\section*{Schawlow--Townes--Henry linewidth of a diode laser}

A single-mode diode laser that emits a total power $P$ through its two ends has, from spontaneous emission alone, a Lorentzian line of full width at half maximum
\begin{equation}
\Delta\nu=\frac{h\nu\,v_g^{2}\,n_{\mathrm{sp}}\,(\alpha_i+\alpha_m)\,\alpha_m\,(1+\alpha_H^{2})}{4\pi P}.
\label{eq:result}
\end{equation}
The width is in ordinary frequency, not angular frequency. Here $\nu$ is the optical frequency, $v_g$ the group velocity of the guided mode, $n_{\mathrm{sp}}$ the spontaneous-emission factor, $\alpha_i$ the internal loss, $\alpha_m$ the mirror loss and $\alpha_H$ the linewidth enhancement factor. Both losses are power losses per unit length. The derivation follows the phase of the field as spontaneous emission disturbs it, and then turns the phase diffusion into a spectrum.

\subsection*{Premises and conventions}

\begin{enumerate}
\item One longitudinal mode oscillates in a cavity of length $L$. Its modal gain $g$ and internal loss $\alpha_i$ are uniform along the cavity, the mirrors are lossless, and the summed intensity of the two travelling waves is treated as uniform when spontaneous emission is counted.
\item The field varies as $\beta(t)e^{-i\omega_0 t}$, with $\omega_0=2\pi\nu$. The amplitude is scaled so that $I=|\beta|^2$ is the number of photons in the mode, and $\beta=\sqrt{I}\,e^{i\phi}$.
\item The complex modal index is $n=n'+in''$. Each change of gain comes with an index change in the fixed ratio $\alpha_H=\delta n'/\delta n''$. These changes are small and slow compared with a cavity round trip. The group index $n_g=\partial(\omega n)/\partial\omega$ is taken as real, and $v_g=c/n_g$.
\item Spontaneous emission acts on $\beta$ as white, complex Gaussian noise with no preferred phase. There is no other noise source that moves the resonance independently of the gain.
\item The laser runs well above threshold. This means that the fluctuations of $\ln I$ are small compared with both 1 and $1/\alpha_H$, and that the spontaneous emission rate may be replaced by its mean.
\end{enumerate}

\subsection*{Step 1: gain and loss rates}

Let $r_1$ and $r_2$ be the amplitude reflectivities of the mirrors. In steady oscillation the power returns to its value after one round trip:
\begin{equation}
|r_1r_2|^2e^{2(g-\alpha_i)L}=1 .
\end{equation}
The threshold gain is therefore
\begin{equation}
g_{\mathrm{th}}=\alpha_i+\alpha_m,\qquad
\alpha_m=\frac{1}{2L}\ln\frac{1}{|r_1r_2|^2}.
\label{eq:threshold}
\end{equation}
A wave packet covers a distance $v_g$ per unit time, so the gain and loss rates of the photon number are
\begin{equation}
G=v_g g,\qquad \gamma=v_g(\alpha_i+\alpha_m).
\label{eq:rates}
\end{equation}

\subsection*{Step 2: how a gain change moves the phase}

The complex resonance condition is $r_1r_2e^{2i\omega nL/c}=1$. With fixed mirrors and fixed length, the product $\omega n$ must stay constant. A small index change $\delta n$ then shifts the complex resonance frequency by $\delta\omega$, where
\begin{equation}
n_g\,\delta\omega+\omega_0\,\delta n=0
\quad\Rightarrow\quad
\delta\omega=-\frac{\omega_0}{n_g}\,\delta n .
\label{eq:shift}
\end{equation}
The amplitude obeys $\dot\beta=-i\,\delta\omega\,\beta$. A wave $e^{i\omega nz/c}$ has the power gain $-2\omega n''/c$ per unit length, so a gain excess $\delta g=g-g_{\mathrm{th}}$ corresponds to
\begin{equation}
\delta n''=-\frac{c\,\delta g}{2\omega_0},\qquad
\delta n'=\alpha_H\,\delta n'' .
\end{equation}
Insertion into \eqref{eq:shift} and use of $v_g\,\delta g=G-\gamma$ give
\begin{equation}
\dot\beta=\tfrac12(1-i\alpha_H)(G-\gamma)\,\beta .
\label{eq:deterministic}
\end{equation}
The real part makes the amplitude grow at half the rate of the photon number. The imaginary part turns the phase whenever the gain departs from threshold. For positive $\alpha_H$, excess gain makes $\phi$ fall. Since the instantaneous angular frequency is $\omega_0-\dot\phi$, it raises the frequency.

\subsection*{Step 3: strength of the noise}

Let $E$ be the stimulated emission rate per photon and $A$ the absorption rate per photon in the gain medium. Then $G=E-A$. By the Einstein relation, spontaneous emission into the mode has the rate that stimulated emission would have with one photon present, which is $E$. With the definition $n_{\mathrm{sp}}=E/(E-A)$,
\begin{equation}
R_{\mathrm{sp}}=n_{\mathrm{sp}}G .
\label{eq:rsp}
\end{equation}
Add to \eqref{eq:deterministic} a noise increment $d\xi$ that is independent of the earlier field:
\begin{equation}
d\beta=\tfrac12(1-i\alpha_H)(G-\gamma)\beta\,dt+d\xi,
\label{eq:langevin}
\end{equation}
\begin{equation}
\langle d\xi\rangle=0,\qquad \langle d\xi^2\rangle=0,\qquad
\langle|d\xi|^2\rangle=R_{\mathrm{sp}}\,dt .
\label{eq:noise}
\end{equation}
This is an It\^o equation: squares of $d\xi$ count to first order in $dt$ and are replaced by their means. The middle condition states that the noise has no preferred phase. The last one fixes its strength, because
\begin{equation}
\frac{d\langle I\rangle}{dt}=\langle(G-\gamma)I\rangle+R_{\mathrm{sp}},
\end{equation}
so the noise adds photons at precisely the spontaneous emission rate. The real and imaginary parts of $d\xi$ are independent, and each has variance $R_{\mathrm{sp}}\,dt/2$.

\subsection*{Step 4: a combination free of gain fluctuations}

Expand the logarithm of $\beta$ to second order in the increment:
\begin{equation}
d\ln\beta=\frac{d\beta}{\beta}-\frac{(d\beta)^2}{2\beta^2}
=\tfrac12(1-i\alpha_H)(G-\gamma)\,dt+\frac{d\xi}{\beta}.
\end{equation}
The second-order term vanishes because $\langle d\xi^2\rangle=0$. Since $\ln\beta=\tfrac12\ln I+i\phi$, the real and imaginary parts are
\begin{equation}
d\ln I=(G-\gamma)\,dt+2\,\mathrm{Re}\frac{d\xi}{\beta},
\label{eq:lnI}
\end{equation}
\begin{equation}
d\phi=-\frac{\alpha_H}{2}(G-\gamma)\,dt+\mathrm{Im}\frac{d\xi}{\beta}.
\label{eq:phi}
\end{equation}
In the stationary state $\langle\ln I\rangle$ is constant and the noise term in \eqref{eq:lnI} has zero mean. Hence $\langle G\rangle=\gamma$, and the mean of \eqref{eq:rsp} is
\begin{equation}
R_{\mathrm{sp}}=n_{\mathrm{sp}}\gamma=n_{\mathrm{sp}}v_g(\alpha_i+\alpha_m).
\label{eq:rmean}
\end{equation}
Now define
\begin{equation}
\Psi=\phi+\frac{\alpha_H}{2}\ln I .
\end{equation}
Adding $\alpha_H/2$ times \eqref{eq:lnI} to \eqref{eq:phi} cancels the gain:
\begin{equation}
d\Psi=\mathrm{Im}\frac{d\xi}{\beta}+\alpha_H\,\mathrm{Re}\frac{d\xi}{\beta}.
\label{eq:psi}
\end{equation}
The cancellation holds for any time course of $G$, so no carrier rate equation is needed. Carrier fluctuations that change gain and index in the ratio $\alpha_H$ do not drive $\Psi$.

\subsection*{Step 5: phase diffusion}

Division by $\beta$ rotates $d\xi$ and scales it by $1/\sqrt I$. The rotation leaves the noise statistics unchanged. The two terms in \eqref{eq:psi} are therefore independent, with variances $R_{\mathrm{sp}}\,dt/(2I)$ and $\alpha_H^2R_{\mathrm{sp}}\,dt/(2I)$. Well above threshold, $I$ may be replaced here by its mean $\bar I$. The variances of successive independent increments add, so over a delay $\tau$
\begin{equation}
\langle[\Psi(t+\tau)-\Psi(t)]^2\rangle
=\frac{R_{\mathrm{sp}}(1+\alpha_H^2)}{2\bar I}|\tau|
\equiv 2D|\tau| ,
\label{eq:variance}
\end{equation}
\begin{equation}
D=\frac{R_{\mathrm{sp}}(1+\alpha_H^2)}{4\bar I}.
\label{eq:D}
\end{equation}
The 1 in the bracket comes from noise that strikes the phase directly. The term $\alpha_H^2$ comes from noise that strikes the intensity: the gain response that restores the intensity also turns the phase.

The phase itself changes by
\begin{equation}
\Delta\phi=\Delta\Psi-\frac{\alpha_H}{2}\,\Delta\ln I .
\end{equation}
The last term does not accumulate with time, because $\ln I$ is stationary, and by premise 5 it is small compared with 1. It is dropped, which leaves $\Delta\phi=\Delta\Psi$.

\subsection*{Step 6: from diffusion to linewidth}

With constant noise strength, $\Delta\Psi$ is a sum of independent Gaussian increments and is itself Gaussian with zero mean. For such a variable $\langle e^{i\Delta\Psi}\rangle=e^{-\langle\Delta\Psi^2\rangle/2}$. Apart from the optical carrier, the field correlation is then
\begin{equation}
\langle\beta^*(t)\beta(t+\tau)\rangle=\bar I\,e^{-D|\tau|}.
\end{equation}
By the Wiener--Khinchin theorem for a stationary field, the power spectrum is the Fourier transform of this correlation. At a detuning $f$ from the line centre,
\begin{equation}
S(f)=\bar I\int_{-\infty}^{\infty}e^{-D|\tau|}e^{2\pi if\tau}\,d\tau
=\frac{2D\bar I}{D^2+(2\pi f)^2}.
\end{equation}
This Lorentzian falls to half its peak at $2\pi f=\pm D$. Its full width is
\begin{equation}
\Delta\nu=\frac{D}{\pi}=\frac{R_{\mathrm{sp}}(1+\alpha_H^2)}{4\pi\bar I}.
\label{eq:widthI}
\end{equation}

\subsection*{Step 7: from photon number to output power}

Let $P_+(z)$ and $P_-(z)$ be the powers travelling towards $z=L$ and $z=0$. Spontaneous emission supplies the fraction $R_{\mathrm{sp}}/(\gamma\bar I)=n_{\mathrm{sp}}/\bar I$ of the power generated in the mode, and this fraction is dropped in the power balance. At the threshold gain both waves then grow along their direction of travel with the net coefficient $g_{\mathrm{th}}-\alpha_i=\alpha_m$:
\begin{equation}
\frac{dP_+}{dz}=\alpha_mP_+,\qquad
\frac{dP_-}{dz}=-\alpha_mP_- .
\end{equation}
Subtract the second equation from the first and integrate over the cavity:
\begin{equation}
[P_+(L)-P_-(L)]+[P_-(0)-P_+(0)]
=\alpha_m\int_0^L(P_++P_-)\,dz .
\end{equation}
Each bracket on the left is the power arriving at a mirror minus the power reflected from it. For lossless mirrors their sum is the total output $P$. The energy per unit length is $(P_++P_-)/v_g$, and its integral is the stored energy $h\nu\bar I$. Hence
\begin{equation}
P=h\nu\,v_g\,\alpha_m\,\bar I .
\label{eq:power}
\end{equation}
Solve \eqref{eq:power} for $\bar I$ and insert it, together with \eqref{eq:rmean}, into \eqref{eq:widthI}:
\begin{equation}
\Delta\nu=\frac{n_{\mathrm{sp}}v_g(\alpha_i+\alpha_m)(1+\alpha_H^2)}{4\pi}\;
\frac{h\nu\,v_g\alpha_m}{P},
\end{equation}
which is \eqref{eq:result}.

\subsection*{Reading the formula}

\begin{itemize}
\item \textbf{Power convention.} $P$ counts both ends. If the two mirrors are equal and $P_1=P/2$ is the power from one end, the denominator becomes $8\pi P_1$.
\item \textbf{Two roles of loss.} The factor $\alpha_i+\alpha_m$ sets the spontaneous emission rate. The separate factor $\alpha_m$ sets how many photons the cavity stores for a given output. At fixed $P$ and fixed other parameters, lowering either loss narrows the line, and lowering $\alpha_m$ acts through both factors.
\item \textbf{Power scaling.} With the other parameters fixed, doubling $P$ doubles $\bar I$ and halves the width.
\end{itemize}

\subsection*{Numerical illustration: a low-loss heterogeneous laser}

Consider a model laser in which a compound-semiconductor gain layer and a silicon waveguide share one guided mode along the whole cavity. It emits 20~mW in total from two equal mirrors and is taken to satisfy the premises above. All other inputs are assumed model parameters:

\begin{center}
\begin{tabular}{ll}
Vacuum wavelength & 1550~nm \\
Group index $n_g$ & 3.6 \\
Cavity length $L$ & 2~mm \\
Internal loss $\alpha_i$ & 0.5~cm$^{-1}$ \\
Mirror loss $\alpha_m$ & 1~cm$^{-1}$ \\
Spontaneous-emission factor $n_{\mathrm{sp}}$ & 1.5 \\
Linewidth enhancement factor $\alpha_H$ & 3
\end{tabular}
\end{center}

For equal mirrors, $P_++P_-$ is proportional to $\cosh[\alpha_m(z-L/2)]$. It is larger at the mirrors than at the midpoint by 0.50 percent, which measures the departure from the uniform intensity of premise 1.

The photon energy is 0.800~eV and the group velocity is 83.3~mm/ns. Equation \eqref{eq:power} gives a stored photon number of 18.7 million, so the spontaneous fraction $n_{\mathrm{sp}}/\bar I$ dropped in step 7 is below one part in a million. The loss rate is $\gamma=$ 12.5~ns$^{-1}$, and spontaneous emission adds 18.7 photons per nanosecond to the mode.

With $\alpha_H=0$ these values would give a width of 79.6~Hz. The factor $1+\alpha_H^2=$ 10 raises it to
\begin{center}
$\Delta\nu=$ 796~Hz.
\end{center}
This is the spontaneous-emission linewidth of the model laser at a total output of 20~mW.

Step 7 gives the linewidth at fixed output power, plotted here against the mirror loss $\alpha_m$ for three internal losses $\alpha_i$, with $P=$ 20~mW and the other parameters of the table held fixed. Without internal loss the width follows $\alpha_m^2$; with internal loss the curve flattens towards proportionality to $\alpha_m$ where $\alpha_m\ll\alpha_i$. The curves lie furthest apart at low mirror loss, where the internal loss matters most.

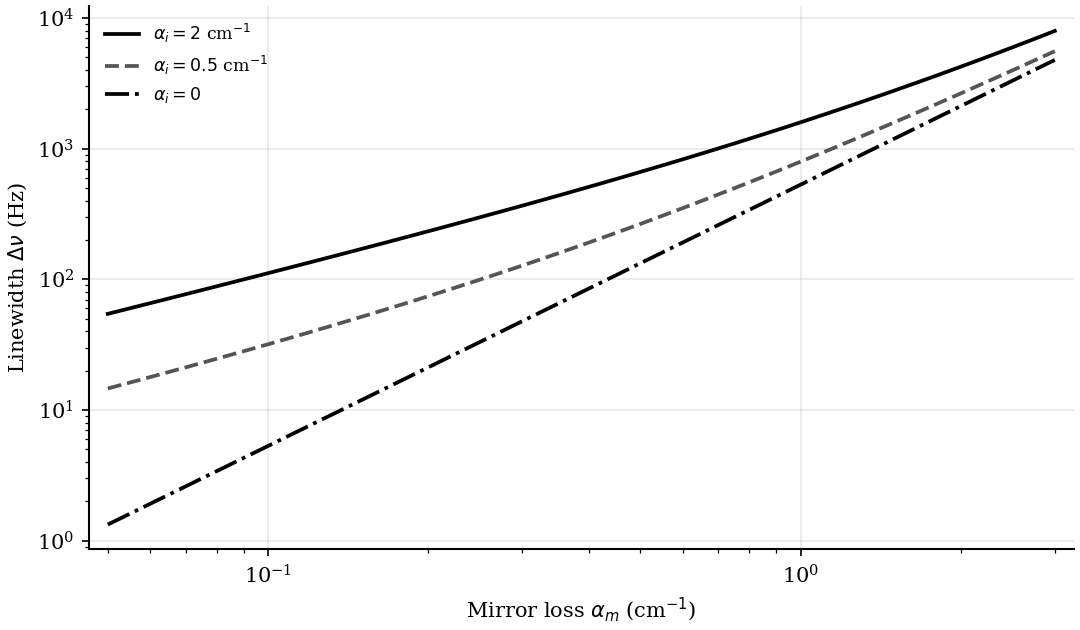

